The energies here are electrostatic sums for fixed point charges of one unit, repeated in all three directions and neutralized by a uniform background. Each cell has a square base of edge $a$ and a height $L$.

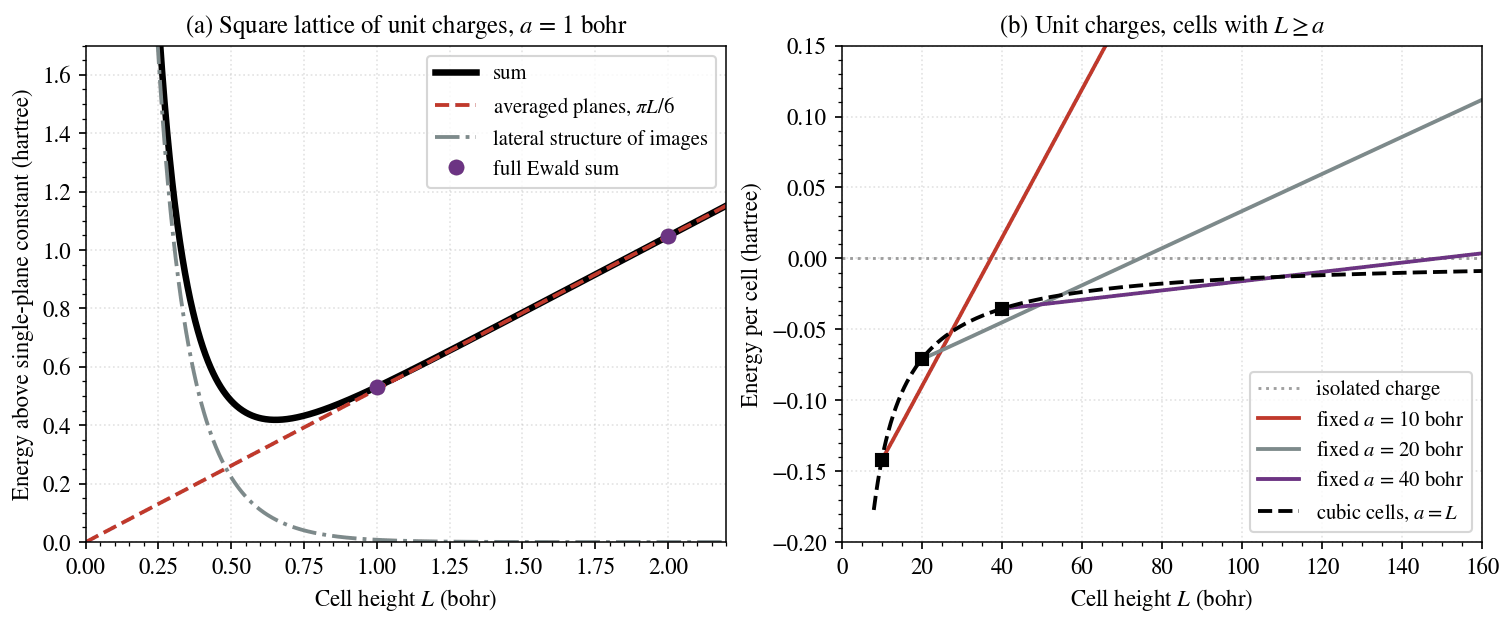

**1. How tall must the cell be before the images above and below act as smooth charged sheets?**

Follow the grey dash-dotted curve in panel (a) until it merges with the axis: this happens near $L=a$. The slowest-decaying lateral ripple in the potential falls as $e^{-2\pi L/a}$, so each extra height $a$ weakens it by $e^{2\pi}\approx 535$. Beyond this point, added height changes only the sheet term, which is why the coloured lines in panel (b) look straight from their first point.

**2. What does doubling $a$ do to the slope in panel (b)?**

The red line climbs from about $-0.14$ hartree at $L=10$ bohr to zero near 37 bohr, a slope of $0.14/27\approx0.005$ hartree/bohr. Repeat the reading on the grey line and you find about a quarter of that.

The sheet's charge density is $1/a^2$, and its field is proportional to this density. Field energy per volume therefore scales as $1/a^4$. Multiplying by the base area $a^2$ leaves a slope proportional to $1/a^2$; the full result is $\pi/(6a^2)$. A wider base flattens the line, but no finite base makes it level.

**3. You can afford eight times the volume of the 20-bohr cube. Should you spend it on height alone or on all edges, if you want the energy of an isolated charge?**

Both choices are drawn. Height alone takes you to the right-hand end of the grey line, at $L=160$ bohr; equal growth takes you to the black square at 40 bohr. Measured from the dotted line, the tall cell is about three times as far off, and on the opposite side.

Another doubling of every edge would halve the cube's error. Another doubling of height alone would increase the tall cell's error, because its charged sheets remain equally dense.

**4. Can a cell shape remove the error at every size?**

For these point charges, yes. Once $L\ge a$, the energy in hartree is very nearly

$$E\approx\frac{1}{a}\left(\frac{\pi}{6}\frac{L}{a}-1.95\right),$$

with lengths in bohr. The negative constant is the energy of a single plane of charges whose background lies flat in that plane. The positive term is the cost of spreading that background evenly over the height $L$, which leaves a field between the planes. They cancel at

$$\frac{L}{a}=\frac{6\times1.95}{\pi}\approx3.72.$$

Test this by dividing each line's zero crossing by its $a$. For $a=80$ bohr, the crossing would lie at twice the height where the purple line meets zero.

So $L/a$ sets the sign of the error, while overall size sets its scale. Keep this ratio and the energy stays at zero as the cell grows; keep $a$ fixed and the same zero is only a point the line passes through. A charge with internal extent would still have higher-order size errors.